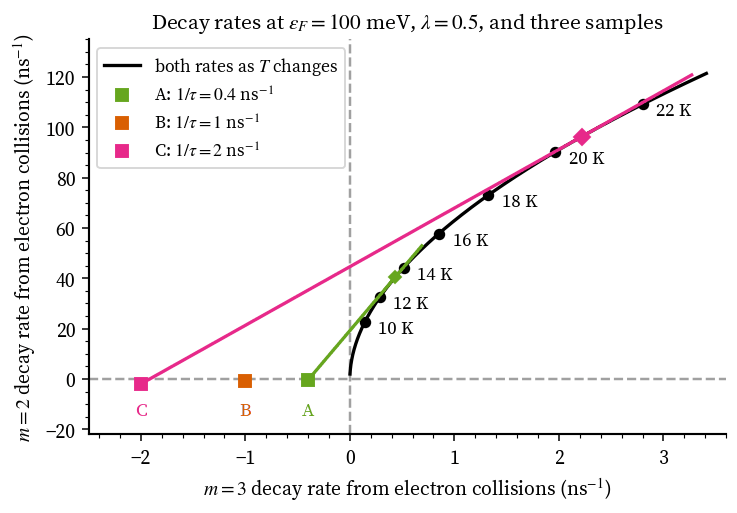

**Figure 1.** Decay rates of the $m=2$ and slowest $m=3$ Fermi-surface deformations in a model two-dimensional electron gas (Fermi energy $\varepsilon_F=100$ meV, contact coupling $\lambda=0.5$). Black curve: rates from electron collisions alone, with temperatures marked by dots. Squares: samples with impurity rate $1/\tau$, placed at $(-1/\tau,-1/\tau)$. The slope of a line from a square to the curve is the ratio of total rates, $R=(\gamma_2+1/\tau)/(\gamma_3+1/\tau)$. Diamonds mark the tangent points for A and C, where $R$ is largest.

To separate even from odd relaxation as strongly as possible, a sample should be run at the temperature where the line from its square just touches the curve. Head-on collisions relax $m=2$ efficiently but largely spare $m=3$, so the collision-only ratio $\gamma_2/\gamma_3$ keeps growing on cooling. Isotropic elastic impurity scattering adds the same $1/\tau$ to both rates and sets a lower limit to useful cooling. The tangent points show where: each diamond lies about as far to the right of the vertical dashed line as its square lies to the left. This follows from the power laws. For $\gamma_2\propto T^2$, $\gamma_3\propto T^p$ and $\gamma_2\gg1/\tau$, the maximum of $R$ falls at $\gamma_3=2/[(p-2)\tau]$, or $1.1/\tau$ for the local exponent $p\simeq3.8$. The working rule is therefore to cool until electron collisions and impurities contribute almost equally to the $m=3$ decay, and no further. For sample B, the temperature can be found by laying a straightedge from the orange square to the curve. The setting is forgiving: the points at 16 and 18 K both give $R\simeq32$, with the optimum between them.

The tangents also show what a cleaner sample buys. The magenta line crosses the vertical dashed line just below $45\ \mathrm{ns}^{-1}$, a rise of about 47 over a run of 2, so $R\simeq23$ for C. The same reading for A gives just under 50. A fivefold reduction in impurity scattering thus only doubles the best contrast, and it must be accompanied by cooling to the green diamond. For the GaAs mass, $0.067\,m_e$, C and A correspond to mobilities of about $1.3\times10^7$ and $6.6\times10^7\ \mathrm{cm^2/Vs}$. If $R\simeq20$ is enough, C suffices near its optimum; a target of 40 calls for a sample cleaner than B. These thresholds set a scale rather than a specification: the collision rates are calculated in the Born approximation, which is not controlled at this coupling, and omit screening and phonons. The balance rule needs only the two power laws and a common impurity rate, so it can be applied again once measured rates replace the black curve.